\section*{Nuclear spin and gyromagnetic ratio from two moments of a dipolar line}

\subsection*{The problem}

Let $M_n$ be the $n$th moment of a normalised resonance line, in angular frequency measured from the Larmor frequency. For the $^{19}$F line of a CaF$_2$ crystal with the static field along [001] you are given
\begin{equation}
\frac{M_2}{(2\pi)^2}=(204.2\pm 0.5)\ \mathrm{kHz}^2,\qquad
\frac{M_4}{(2\pi)^4}=(88300\pm 400)\ \mathrm{kHz}^4 .
\label{eq:data}
\end{equation}
These values were made for this exercise and rounded as data are. The errors are standard deviations, with correlation coefficient $\rho=0.5$. Treat the nuclear spin $j$ and the gyromagnetic ratio $\gamma$ as unknown, and find both with their errors.

The model has three premises.
\begin{itemize}
\item The fluorine sites of the fluorite structure form a simple cubic lattice of spacing $r_0$, half the lattice constant. The compiled lattice constant 5.466~\AA\ (R\aa sander 2015) gives $r_0=2.733$~\AA. We give $r_0$ an assumed relative standard error of 0.1\,\%, independent of the errors of the moments.
\item Each of $N$ equivalent sites holds a nucleus at rest, with the same $j\ge 1/2$ and the same $\gamma$. These spins feel the static field and their mutual dipolar coupling; the model contains no other interaction and no calcium moments.
\item The field is strong, so we keep the part of the dipolar coupling that commutes with the Zeeman energy. The temperature is high, so we keep the density matrix to first order in the Zeeman energy over $k_BT$.
\end{itemize}

\subsection*{Traces of up to four components of one spin}

Angular momenta are in units of $\hbar$, with $[J_a,J_b]=i\epsilon_{abc}J_c$ and $\epsilon_{xyz}=1$. Write $X=j(j+1)$ and $d=2j+1$, so that $\mathbf J^2=X$. Angle brackets denote the trace divided by the dimension of the space; for one spin, $\langle A\rangle=\mathrm{Tr}\,A/d$.

A rotation acts on the $J_a$ as a unitary transformation, which leaves traces unchanged. The trace of a product of components is therefore an isotropic tensor. Such a tensor vanishes at rank one, is a multiple of $\delta_{ab}$ at rank two and of $\epsilon_{abc}$ at rank three, and is a combination of the three products of two deltas at rank four.

Contracting the rank-two tensor must give $X$. At rank three, $\langle J_xJ_yJ_z\rangle-\langle J_yJ_xJ_z\rangle=i\langle J_z^2\rangle$ fixes the factor. Hence
\begin{equation}
\langle J_a\rangle=0,\qquad
\langle J_aJ_b\rangle=\frac X3\,\delta_{ab},\qquad
\langle J_aJ_bJ_c\rangle=\frac{iX}{6}\,\epsilon_{abc}.
\label{eq:low}
\end{equation}
At rank four, the cyclic property of the trace makes two of the three coefficients equal:
\begin{equation}
\langle J_aJ_bJ_cJ_e\rangle=v\,(\delta_{ab}\delta_{ce}+\delta_{ae}\delta_{bc})+w\,\delta_{ac}\delta_{be}.
\end{equation}
Contracting $a$ with $b$ and $c$ with $e$ gives $12v+3w=X^2$. The commutator gives $w-v=\langle J_xJ_y[J_x,J_y]\rangle=i\langle J_xJ_yJ_z\rangle=-X/6$. Solving these two equations, and writing $u=2v+w$, we obtain
\begin{equation}
\begin{aligned}
u&=\langle J_z^4\rangle=\frac{X(3X-1)}{15},\\
v&=\langle J_x^2J_y^2\rangle=\frac{X(2X+1)}{30},\\
w&=\langle J_xJ_yJ_xJ_y\rangle=\frac{X(X-2)}{15}.
\end{aligned}
\label{eq:four}
\end{equation}
The traces themselves are these values times $d$.

\subsection*{The forward problem: Van Vleck's moments}

Write $x_i,y_i,z_i$ for the spin components at site $i$, with $z$ along the field, and put $m=X/3$. In SI units the retained dipolar energy is $\hbar H$, where
\begin{equation}
H=\sum_{i<k}B_{ik}h_{ik},\qquad
h_{ik}=z_iz_k-\tfrac13\,\mathbf J_i\cdot\mathbf J_k,\qquad B_{ik}=\Omega c_{ik},
\end{equation}
\begin{equation}
\Omega=\frac{3\mu_0\gamma^2\hbar}{8\pi r_0^3},\qquad
c_{ik}=\frac{1-3\cos^2\theta_{ik}}{n_{ik}^3},\qquad c_{ii}=0 .
\label{eq:omega}
\end{equation}
Here $n_{ik}r_0$ is the length of the bond and $\theta_{ik}$ its angle to the field. The geometry enters through three sums about a site $0$:
\begin{equation}
s_2=\sum_k c_{0k}^2,\qquad s_4=\sum_k c_{0k}^4,\qquad
s_\triangle=\sum_{k,l}c_{0k}^2\,c_{0l}\,c_{kl}.
\end{equation}

With $I_x=\sum_i x_i$, linear response under our premises makes the line shape the Fourier transform of $\langle e^{iHt}I_xe^{-iHt}I_x\rangle/\langle I_x^2\rangle$. This function has the expansion $1-M_2t^2/2+M_4t^4/24-\dots$. Expanding the exponentials and using the cyclic property gives
\begin{equation}
M_2=-\frac{\langle[H,I_x]^2\rangle}{\langle I_x^2\rangle},\qquad
M_4=\frac{\langle D^2\rangle}{\langle I_x^2\rangle},\qquad D=[H,[H,I_x]] .
\end{equation}
The bracket of a product of operators on different sites factorises into one-spin brackets, so $\langle I_x^2\rangle=Nm$. We call two Hermitian operators orthogonal when the bracket of their product vanishes.

\paragraph{Second moment.} The scalar products in $H$ commute with $I_x$, which leaves
\begin{equation}
[H,I_x]=i\sum_{i<k}B_{ik}g_{ik},\qquad g_{ik}=y_iz_k+z_iy_k .
\end{equation}
By \eqref{eq:low} the operators $y_iz_k$ of different ordered pairs are orthogonal, and each has mean square $m^2$. Thus
\begin{equation}
M_2=m\,\Omega^2s_2 .
\label{eq:m2}
\end{equation}

\paragraph{Fourth moment.} The commutator of an $h$ with a $g$ vanishes unless their pairs share a site. When they share both sites we use
\begin{equation}
[A_1U_2,C_1V_2]=\tfrac12[A_1,C_1]\{U_2,V_2\}+\tfrac12\{A_1,C_1\}[U_2,V_2],
\end{equation}
where braces denote the anticommutator. Together with $x_i^2+y_i^2+z_i^2=X$ this gives
\begin{equation}
\begin{aligned}
i[h_{12},g_{12}]&=m(x_1+x_2)+F_{12}+F_{21},\\
F_{12}&=\tfrac13\Big(x_1(z_2^2-x_2^2)+\tfrac12z_1\{x_2,z_2\}-\tfrac12y_1\{x_2,y_2\}\Big).
\end{aligned}
\end{equation}
When they share one site,
\begin{equation}
i[h_{12},g_{13}]=\tfrac13\big(2x_1z_2z_3+z_1x_2z_3+x_1y_2y_3-y_1x_2y_3\big).
\label{eq:three}
\end{equation}
So $D$ consists of one-site, two-site and three-site operators. Distinct ones are orthogonal. On some site their product leaves a single component, a traceless quadratic, two different components, or a component times a symmetric quadratic, and each of these has zero trace by \eqref{eq:low}. We can therefore add the three contributions to $M_4$ separately.

The one-site terms sum to $m\Omega^2s_2I_x$ and contribute $m^2\Omega^4s_2^2$.

The two-site terms need the traces \eqref{eq:four}. For one spin,
\begin{equation}
\langle(z^2-x^2)^2\rangle=2(u-v)=\tau,\qquad
\langle\{x,y\}^2\rangle=2(v+w)=\tau,\qquad
\tau=\frac{X(4X-3)}{15},
\end{equation}
and $\{x,z\}$ has the same mean square. Hence $\langle F_{12}^2\rangle=(m\tau/9)(1+\tfrac14+\tfrac14)=m\tau/6$. Summing over ordered pairs and dividing by $Nm$ gives the contribution
\begin{equation}
\frac{\tau}{6}\,\Omega^4s_4=m^2\Omega^4s_4\Big(\frac25-\frac{3}{10X}\Big).
\end{equation}

For the three-site terms, add \eqref{eq:three} over the six orderings of a triple, each with its two couplings. The terms with $x$ on site 1 are
\begin{equation}
\tfrac13(4p+q)\,x_1z_2z_3+\tfrac13(2p-q)\,x_1y_2y_3,\qquad
p=B_{12}B_{13},\quad q=B_{23}(B_{12}+B_{13}).
\end{equation}
Adding the mean squares for the three positions of $x$ gives $m^3(8P+4Q)/3$, with
\begin{equation}
\begin{aligned}
P&=B_{12}^2B_{13}^2+B_{12}^2B_{23}^2+B_{13}^2B_{23}^2,\\
Q&=B_{12}B_{13}B_{23}(B_{12}+B_{13}+B_{23}).
\end{aligned}
\end{equation}
Over all triples, $P$ sums to $N\Omega^4(s_2^2-s_4)/2$ and $Q$ to $N\Omega^4s_\triangle/2$. The contribution is thus $m^2\Omega^4[\tfrac43(s_2^2-s_4)+\tfrac23s_\triangle]$, and the total is
\begin{equation}
M_4=m^2\Omega^4\Big[\frac73s_2^2+\frac23s_\triangle-\Big(\frac{14}{15}+\frac{3}{10X}\Big)s_4\Big].
\label{eq:m4}
\end{equation}

\paragraph{Lattice sums.} We truncate the sums at assumed cutoffs. In $s_2$ and $s_4$, each Cartesian component of the vector from $0$ to $k$ is at most 6 spacings in modulus. In $s_\triangle$, site $k$ lies within 2 spacings of site $0$, and each component of the vector from $0$ to $l$ is at most 4 spacings in modulus. For the field along [001],
\begin{equation}
s_2=13.348,\qquad s_4=36.082,\qquad s_\triangle=15.8.
\end{equation}
All values inferred below belong to the model with these cutoffs.

\subsection*{Inverting for the spin}

Both moments contain $\gamma$ and $r_0$ through $\Omega\propto\gamma^2/r_0^3$. They therefore leave the sign of $\gamma$ open, and $r_0$ has to be supplied separately. In the ratio $R=M_4/M_2^2$ the scale $\Omega$ cancels. With $\eta=1/X$, equations \eqref{eq:m2} and \eqref{eq:m4} give a straight line:
\begin{equation}
R=R_\infty-\kappa\eta,\qquad
R_\infty=\frac73+\frac{2s_\triangle}{3s_2^2}-\frac{14s_4}{15s_2^2},\qquad
\kappa=\frac{3s_4}{10s_2^2}.
\label{eq:ratio}
\end{equation}
The sums give $R_\infty=2.204$ and $\kappa=0.0608$, and the data \eqref{eq:data} give $R=2.118$. The estimate of $\eta$ is $(R_\infty-R)/\kappa$.

We propagate errors to first order. Let $\xi_2,\xi_4,\xi_r$ be the relative errors of $M_2$, $M_4$ and $r_0$, and $\sigma_2,\sigma_4,\sigma_r$ their standard deviations. The data have $\sigma_2=0.24\,\%$ and $\sigma_4=0.45\,\%$. Since $\delta R/R=\xi_4-2\xi_2$,
\begin{equation}
\delta\eta=-\frac R\kappa\,(\xi_4-2\xi_2),\qquad
\sigma_\eta=\frac R\kappa\sqrt{\sigma_4^2+4\sigma_2^2-4\rho\sigma_2\sigma_4}.
\label{eq:seta}
\end{equation}
A relative error in $R$ is thus multiplied by $R/\kappa=34.9$. A positive correlation lowers $\sigma_\eta$, and an error in the frequency scale, for which $\xi_4=2\xi_2$, drops out. We find
\begin{equation}
\eta=1.41\pm 0.16.
\end{equation}
Solving $j(j+1)=1/\eta$, with $\delta j=-\delta\eta/[\eta^2(2j+1)]$, gives $j=0.48\pm 0.04$.

The spectrum of angular momentum restricts $2j$ to integers, so we compare the estimate with the allowed values $\eta_j=1/[j(j+1)]$ and their ratios $R_j=R_\infty-\kappa\eta_j$.
\begin{center}
\begin{tabular}{cccc}
$j$ & $\eta_j$ & $R_j$ & $(\eta-\eta_j)/\sigma_\eta$\\
\hline
$1/2$ & $4/3$ & 2.123 & 0.5\\
$1$ & $1/2$ & 2.173 & 5.6\\
$3/2$ & $4/15$ & 2.187 & 7.0\\
$\to\infty$ & $0$ & 2.204 & 8.6
\end{tabular}
\end{center}
The value $j=1/2$ lies within one standard deviation. Because $\eta_j$ falls with $j$, every $j\ge1$ lies more than five away. We conclude that $j=1/2$. The gap between $j=1$ and $j=3/2$ is $7/30$, or $1.4\,\sigma_\eta$, so data of this precision would not separate those two spins by three standard deviations.

The steep rise of $R$ near $j=1/2$ gives way to a slow approach to $R_\infty$, so the higher spins crowd together. The figure shows $R=R_\infty-\kappa/[j(j+1)]$ against $j$ for the field along [001], with $R_\infty=2.204$ and $\kappa=0.0608$, and marks the allowed spins as points. Only $j=1/2$ falls between the two lines drawn one standard deviation, $\sigma_R=\kappa\sigma_\eta=0.010$, on either side of the measured ratio $2.118$.

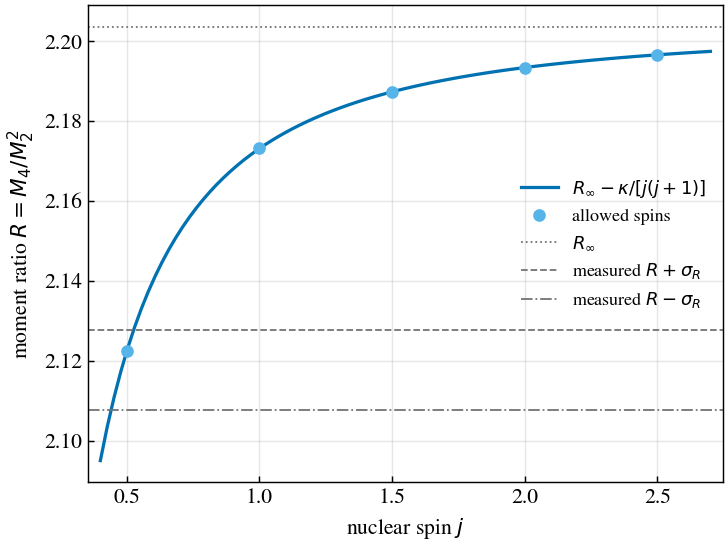

\subsection*{Inverting for the gyromagnetic ratio}

Equations \eqref{eq:omega} and \eqref{eq:m2} give
\begin{equation}
|\gamma|=\Big(\frac{8\pi r_0^3}{3\mu_0\hbar}\Big)^{1/2}\Big(\frac{3\eta M_2}{s_2}\Big)^{1/4}.
\label{eq:gamma}
\end{equation}

\paragraph{With the spin left continuous.} Insert the estimate of $\eta$. Its error \eqref{eq:seta} comes from the same data as that of $M_2$, so we combine the two before squaring. With $\Lambda=R/(\kappa\eta)=24.7$,
\begin{equation}
\frac{\delta|\gamma|}{|\gamma|}=\frac{(1+2\Lambda)\xi_2-\Lambda\xi_4}{4}+\frac32\xi_r .
\end{equation}
The variance of this relative error is
\begin{equation}
\frac{(1+2\Lambda)^2\sigma_2^2+\Lambda^2\sigma_4^2-2\rho\Lambda(1+2\Lambda)\sigma_2\sigma_4}{16}+\frac94\sigma_r^2 ,
\end{equation}
and the result is $|\gamma|/2\pi=(40.7\pm 1.2)$~MHz/T.

\paragraph{With the spin fixed.} Once $j=1/2$ is adopted, $\eta=4/3$ carries no error and each moment gives its own estimate of $|\gamma|$. Equation \eqref{eq:gamma} gives $\gamma_2/2\pi=40.08$~MHz/T. Replacing $M_2$ in it by $(M_4/R_{1/2})^{1/2}$ gives $\gamma_4=\gamma_2\,(R/R_{1/2})^{1/8}$, so $\gamma_4/2\pi=40.07$~MHz/T. Their relative errors are $\xi_2/4$ and $\xi_4/8$, each plus the common term $3\xi_r/2$.

Form the weighted mean $|\gamma|=(1-\lambda)\gamma_2+\lambda\gamma_4$, and put $\alpha=\sigma_2/4$ and $\beta=\sigma_4/8$. With errors propagated to first order, the moments contribute to the variance of its relative error the amount
\begin{equation}
V(\lambda)=(1-\lambda)^2\alpha^2+\lambda^2\beta^2+2\rho\lambda(1-\lambda)\alpha\beta .
\end{equation}
Setting the derivative to zero gives the best weight and the minimum:
\begin{equation}
\lambda=\frac{\alpha^2-\rho\alpha\beta}{\alpha^2+\beta^2-2\rho\alpha\beta},\qquad
V_{\min}=\frac{\alpha^2\beta^2(1-\rho^2)}{\alpha^2+\beta^2-2\rho\alpha\beta}.
\end{equation}
Here $\lambda=0.58$ and $\sqrt{V_{\min}}=0.051\,\%$. The spacing contributes $3\sigma_r/2=0.15\,\%$, which is the larger part and is unaffected by the weighting. Adding the two in quadrature, the model's parameters are
\begin{equation}
j=\tfrac12,\qquad \frac{|\gamma|}{2\pi}=(40.08\pm 0.06)\ \mathrm{MHz/T}.
\end{equation}
Using the quantisation of $j$ has reduced the relative error of $|\gamma|$ by a factor of 19.

\subsection*{Two systematic errors}

An error in the triangle sum shifts $R_\infty$ and leaves $\kappa$ unchanged. By \eqref{eq:ratio}, $\delta\eta=20\,\delta s_\triangle/(9s_4)$. To move $\eta$ by one standard deviation, $s_\triangle$ would have to change by 2.7, which is 17\,\% of its value.

Suppose next that the recorded line is the dipolar line convolved with a centred Gaussian of variance $\phi M_2$. The recorded moments are then
\begin{equation}
M_2'=(1+\phi)M_2,\qquad M_4'=M_4+(6\phi+3\phi^2)M_2^2 .
\end{equation}
The combination $M_4-3M_2^2$ is unchanged, so the recorded ratio $R'$ obeys
\begin{equation}
3-R'=\frac{3-R}{(1+\phi)^2}.
\end{equation}
Since $R_j<R_\infty<3$, such broadening raises the ratio and lowers the inferred $\eta$. A line with $j=1/2$ would show the ratio of $j=1$ at
\begin{equation}
\phi=\Big(\frac{3-R_{1/2}}{3-R_1}\Big)^{1/2}-1=3.0\,\% .
\end{equation}
Correcting the data \eqref{eq:data} for Gaussian broadening would raise $\eta$, and so move it further from the values for all $j\ge1$.